Reaction-diffusion law for molecular hydrogen in bias temperature instability

1. Statement and conventions

A pFET under negative gate bias has Si–H bonds at the interface between the silicon channel and a plasma-nitrided SiON film. A broken bond leaves an interface trap and releases one hydrogen atom. The atoms pair to H₂, and the H₂ diffuses into the poly-Si gate. If pairing is in equilibrium, the trap density obeys

Nit³ = 2 G c K² (D t)^(1/2), with G = Γ(2/3)/Γ(7/6) and K = kF N₀/kR.

Hence Nit ∝ kF^(2/3) t^(1/6). If pairing itself limits the rate, the exponent of time is 1/3 (section 6).

Symbols:
• Nit(t): interface traps per area, zero at the start of stress, t = 0.
• N₀: Si–H bonds per area before stress.
• kF: rate constant of bond breaking (1/s), constant during stress.
• kR: rate constant of re-passivation (cm³/s).
• H₀(t): atomic hydrogen per volume at the channel interface.
• u(x,t): H₂ molecules per volume in the gate, at distance x from the film. The surface value is u₀(t) = u(0,t).
• c: equilibrium constant of pairing (cm³), defined by u₀ = c H₀².
• D: diffusion coefficient of H₂ in the gate.

2. The model shared by both routes

Bond breaking and re-passivation give

dNit/dt = kF (N₀ − Nit) − kR Nit H₀.

Take Nit ≪ N₀ and dNit/dt ≪ kF N₀. The two reaction terms then balance:

kR Nit H₀ = kF N₀, so H₀ = K/Nit. (1)

With pairing in equilibrium, the surface concentration of H₂ is

u₀ = c H₀² = c K²/Nit². (2)

Each molecule holds two of the released atoms. Let the gate hold nearly all released hydrogen, as H₂. Then

Nit = 2 ∫₀^∞ u dx. (3)

The gate is a half-space x > 0 without H₂ at t = 0, and in it

∂u/∂t = D ∂²u/∂x². (4)

The film is taken as transparent: the H₂ concentration is uniform across it and continuous into the gate, and its own content is left out of (3). No hydrogen enters the channel side.

What remains is to link the surface value u₀ to the content of the gate. The two routes do this differently.

3. Route A: superposition of released pulses

Step A1. One pulse. Let one molecule per area enter at x = 0 at time zero, with no flux through the surface afterwards. The concentration is

p(x,t) = exp(−x²/(4Dt)) / √(πDt).

This function satisfies (4), its slope at x = 0 is zero, and its integral over x > 0 is 1. Its surface value is 1/√(πDt).

Step A2. All pulses. By (3), molecules enter at the rate (1/2) dNit/dt per area. Equation (4) is linear, so the surface values of the pulses add:

u₀(t) = (1/2) ∫₀^t Nit′(s) / √(πD(t−s)) ds. (5)

Step A3. One equation for Nit. Inserting (2) gives

∫₀^t Nit′(s) / √(t−s) ds = 2 √(πD) c K² / Nit(t)². (6)

The profile inside the gate has dropped out.

Step A4. Power-law trial. Set Nit = A tⁿ with n > 0. With s = tz the left side of (6) becomes

A n t^(n−1/2) ∫₀¹ z^(n−1) (1−z)^(−1/2) dz.

The integral is the beta function Γ(n)Γ(1/2)/Γ(n+1/2). Since nΓ(n) = Γ(n+1) and Γ(1/2) = √π, the left side equals

A √π [Γ(n+1)/Γ(n+1/2)] t^(n−1/2).

Step A5. Exponent. The right side of (6) varies as t^(−2n). Equality at all times requires n − 1/2 = −2n, so n = 1/6.

Step A6. Prefactor. With n = 1/6, equation (6) reads

A √π Γ(7/6)/Γ(2/3) = 2 √(πD) c K²/A².

Multiplying by A² and dividing by √π Γ(7/6)/Γ(2/3) gives

A³ = 2 [Γ(2/3)/Γ(7/6)] c K² √D.

Multiplying by t^(1/2) gives the law of section 1.

The steps also show what the gamma functions mean. For any power law, (5) can be written as

Nit = 2 u₀ √(Dt) Γ(n+1/2)/Γ(n+1). (7)

A constant surface concentration corresponds to n = 1/2 and gives the factor 2/√π = 1.128. Here the factor is G = 1.460. It is larger because u₀ falls with time: the gate was filled from a surface richer in H₂ than the present one.

4. Route B: a profile of fixed shape

Step B1. Scaling. The half-space has no length of its own. Look for a profile that keeps its shape while it spreads:

u(x,t) = u₀(t) f(η)/f(0), with η = x/(2√(Dt)).

Since dx = 2√(Dt) dη, equation (3) becomes

Nit = 4 J u₀ √(Dt), with J = ∫₀^∞ f dη / f(0). (8)

Step B2. Exponent. Insert (2) into (8):

Nit³ = 4 J c K² √(Dt). (9)

J is a pure number, so Nit ∝ t^(1/6), and by (2) u₀ ∝ t^(−1/3). The exponent is found before the profile is known.

Step B3. Equation for the shape. Put u ∝ t^(−1/3) f(η) into (4). The time derivative gives t^(−4/3) [−f/3 − ηf′/2], and the diffusion term gives t^(−4/3) f″/4. Therefore

f″ + 2η f′ + (4/3) f = 0. (10)

Step B4. Solution. Take

f(η) = ∫₀^∞ s^(−2/3) exp(−(s+η)²) ds,

where s is now a variable without dimension. Applying the operator of (10) to the integrand gives a total derivative:

−2 d/ds [ s^(1/3) exp(−(s+η)²) ].

The bracket vanishes at s = 0 and as s → ∞, so f satisfies (10).

Step B5. Start and uniqueness. For s, η ≥ 0, (s+η)² ≥ s² + η², hence

f(η) ≤ f(0) exp(−η²). (11)

At fixed x > 0, η → ∞ as t → 0, and by (11) the concentration there tends to zero. The total content varies as t^(1/6) and also tends to zero, so the gate starts empty. Suppose a second solution of (4) had the same u₀(t) and a content that vanishes as t → 0. The difference v of the two is zero at x = 0, and diffusion cannot increase ∫|v| dx. This integral starts from zero, so v = 0. For this u₀(t) the profile is therefore the solution.

Step B6. The number J. With the substitution q = s²,

f(0) = ∫₀^∞ s^(−2/3) exp(−s²) ds = (1/2) Γ(1/6).

For the area, exchange the order of integration:

∫₀^∞ f dη = ∫₀^∞ s^(−2/3) [ ∫ₛ^∞ exp(−w²) dw ] ds.

Integrate by parts, using 3s^(1/3) as the antiderivative of s^(−2/3). The boundary terms vanish, and

∫₀^∞ f dη = 3 ∫₀^∞ s^(1/3) exp(−s²) ds = (3/2) Γ(2/3).

The ratio is J = 3Γ(2/3)/Γ(1/6). Since Γ(7/6) = Γ(1/6)/6,

J = Γ(2/3)/(2Γ(7/6)) = G/2.

Step B7. Result. Equation (9) becomes Nit³ = 2 G c K² (Dt)^(1/2), the same law with the same prefactor.

5. What each route assumes

Both routes use the model of section 2:
• few bonds are broken, and bond breaking nearly balances re-passivation, which gives (1);
• pairing is in equilibrium, which gives (2);
• nearly all released hydrogen is H₂ in the gate, which gives (3);
• D is constant and uniform, the gate is an initially empty half-space, and the film is transparent;
• kF, kR and c are constant in time.

Route A also assumes:
• the response to separate pulses adds, which follows from the linearity of (4);
• Nit is a power of time. This enters at step A4 and not before.

Equation (6) is therefore more general than the final law. If kF changes slowly enough for (1) to hold, (6) remains valid with K(t) in place of K, while the trial of step A4 need not solve it.

Route B also assumes:
• the profile keeps its shape in the variable η. This enters at step B1;
• the content is finite and vanishes as t → 0, which is used in step B5.

A finite gate thickness would introduce a second length, and a shape depending on η alone could not satisfy a condition at the far face at all times. Route B gives the profile in return, and with (11) a bound on how much hydrogen lies deep in the gate.

The routes are independent in the diffusion step. They share equations (1) to (4), so their agreement tests the mathematics and not the kinetic model.

6. When pairing limits the rate

Let pairing form κH₀² molecules per area and time, and let the reverse reaction remove (κ/c)u₀. Here κ has the unit cm⁴/s. The net rate vanishes at u₀ = cH₀², as (2) requires. Two atoms enter each molecule, so with little atomic hydrogen in store

dNit/dt = 2κ (H₀² − u₀/c). (12)

If the reverse term is small, (1) gives

dNit/dt = 2κK²/Nit².

Multiply by Nit² and integrate from Nit = 0:

Nit³ = 6κK² t. (13)

The exponent of time is now 1/3. The exponent of kF is still 2/3, because H₀² enters in both cases. The diffusion coefficient has dropped out.

The law of section 1 needs the opposite case, a net rate small compared with κH₀². Its own solution has dNit/dt = Nit/(6t), so the ratio of net to forward rate is

Nit³/(12κK²t) = G c √(D/t)/(6κ). (14)

This ratio falls as t^(−1/2), so within the model the equilibrium premise improves with time.

7. Worked example

The film is 1.2 nm thick. The other parameters belong to a model transistor and are assumed:
• N₀ = 5 × 10¹² cm⁻², kF = 10 s⁻¹, kR = 5 × 10⁻¹² cm³/s
• c = 10⁻¹² cm³, D = 10⁻¹⁴ cm²/s, κ = 5 × 10⁻²⁰ cm⁴/s
• gate thickness L = 150 nm

They give K = 1.00 × 10²⁵ cm⁻⁵.

After 100 s of stress:
• diffusion length √(Dt) = 10.0 nm
• Nit = 6.63 × 10¹⁰ cm⁻²
• H₀ = 1.51 × 10¹⁴ cm⁻³
• u₀ = 2.27 × 10¹⁶ cm⁻³

After 1000 s of stress:
• diffusion length √(Dt) = 31.6 nm
• Nit = 9.74 × 10¹⁰ cm⁻²
• H₀ = 1.03 × 10¹⁴ cm⁻³
• u₀ = 1.05 × 10¹⁶ cm⁻³

A tenfold time raises Nit by the factor 10^(1/6) = 1.47.

The premises can be checked with the solution itself:
• Broken bonds. Nit/N₀ is 1.9 % at the later time.
• Balance at the interface. (dNit/dt)/(kF N₀) is 2.2 × 10⁻⁴ % at the earlier time.
• Pairing equilibrium. The ratio (14) is 4.9 % at the earlier time and 1.5 % at the later one.
• Transparent film. At concentration u₀ the film holds tox u₀ molecules per area. By (7) this is tox/(G√(Dt)) of the gate content: 8.2 % at the earlier time and 2.6 % at the later one.
• Atomic hydrogen. Filling the film at concentration H₀ takes tox H₀ atoms per area, which is 0.027 % of Nit at the earlier time.
• Half-space. Integrating (11) beyond η_L = L/(2√(Dt)) bounds the share of H₂ that the half-space solution places beyond the far face by √π erfc(η_L)/G. At the later time this is 0.097 %.

All these shares are below one tenth.

Now take the same transistor at t = 0.01 s. Equation (13) gives Nit = 6.69 × 10⁹ cm⁻² and H₀ = 1.49 × 10¹⁵ cm⁻³. To test the neglect of the reverse reaction, let all H₂ formed so far stay in the film, spread evenly. Its concentration is Nit/(2 tox), and its ratio to the equilibrium value cH₀² is

Nit³/(2 tox c K²) = 3κt/(c tox) = 1.2 %.

The interface balance (dNit/dt)/(kF N₀) is 0.45 %, and atomic hydrogen filling the film would amount to 2.7 % of Nit. At this time the model follows the exponent 1/3, and at the two later times the exponent 1/6.

Step B7, the law for pairing in equilibrium, is plotted against stress time together with the pairing-limited law (13), with kF = 10 s⁻¹, D = 10⁻¹⁴ cm²/s, κ = 5 × 10⁻²⁰ cm⁴/s and the other parameters of the model transistor held fixed. Both laws are drawn beyond their ranges of validity, and the points mark the three times of the example. The lines cross at t = 0.95 s, where the ratio (14) is 1/2 and the equilibrium premise does not yet hold.

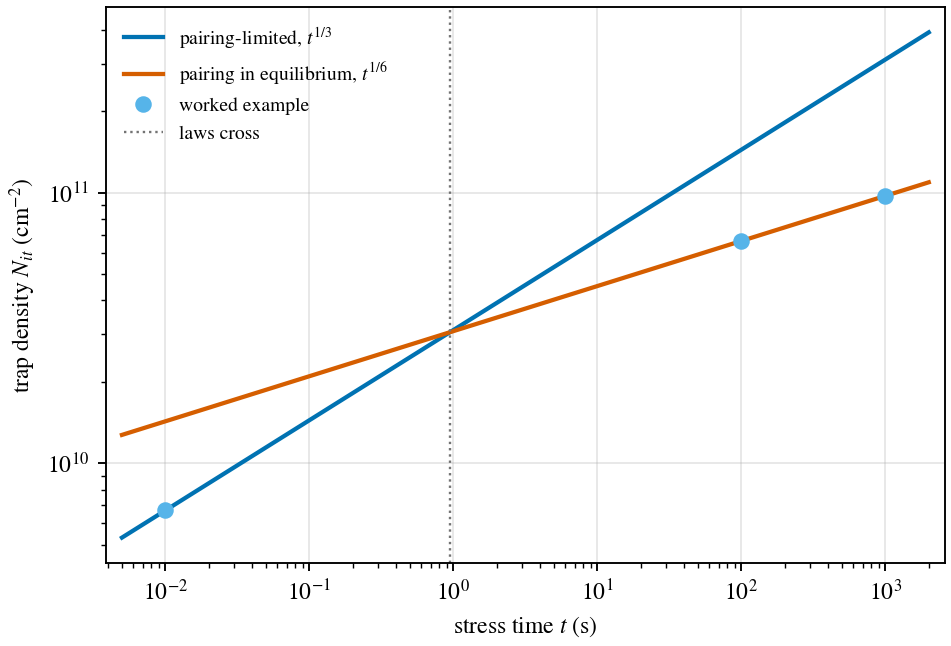

8. Problems with solutions

Problem 1. How does the time to reach a fixed trap density N* depend on kF?
Solution. Solving the law for time gives t* = N*⁶/(4G²c²K⁴D). Since K ∝ kF, t* ∝ kF⁻⁴. Doubling kF shortens t* by a factor of 16, while at fixed time it raises Nit by 2^(2/3) = 1.59.

Problem 2. Let kF, kR, c and D each vary as exp(−E/(kB T)), with energies EF, ER, Ec and ED, and let N₀ be independent of temperature. Find the activation energy of Nit at fixed time.
Solution. The law gives Nit ∝ (kF/kR)^(2/3) c^(1/3) D^(1/6). The exponents multiply the energies:
E(Nit) = (2/3)(EF − ER) + (1/3)Ec + (1/6)ED.
Because t* varies as the inverse sixth power of the prefactor of t^(1/6), t* ∝ exp(+6E(Nit)/(kB T)).

Problem 3. Suppose that no pairing takes place and atomic hydrogen diffuses in the gate with coefficient D_H. Keep (1), with H₀ also the concentration at the gate surface. Find the law.
Solution. Each diffusing particle now holds one atom, so the factor 2 in (7) becomes 1 and u₀ is replaced by H₀ = K/Nit:
Nit² = [Γ(n+1/2)/Γ(n+1)] K √(D_H t).
Equal powers of time require 2n = 1/2, so n = 1/4 and
Nit² = [Γ(3/4)/Γ(5/4)] K (D_H t)^(1/2).
Here Nit ∝ kF^(1/2) t^(1/4). Pairing in equilibrium changes the exponent of time from 1/4 to 1/6 because the surface concentration of the diffusing species then falls as Nit⁻² instead of Nit⁻¹.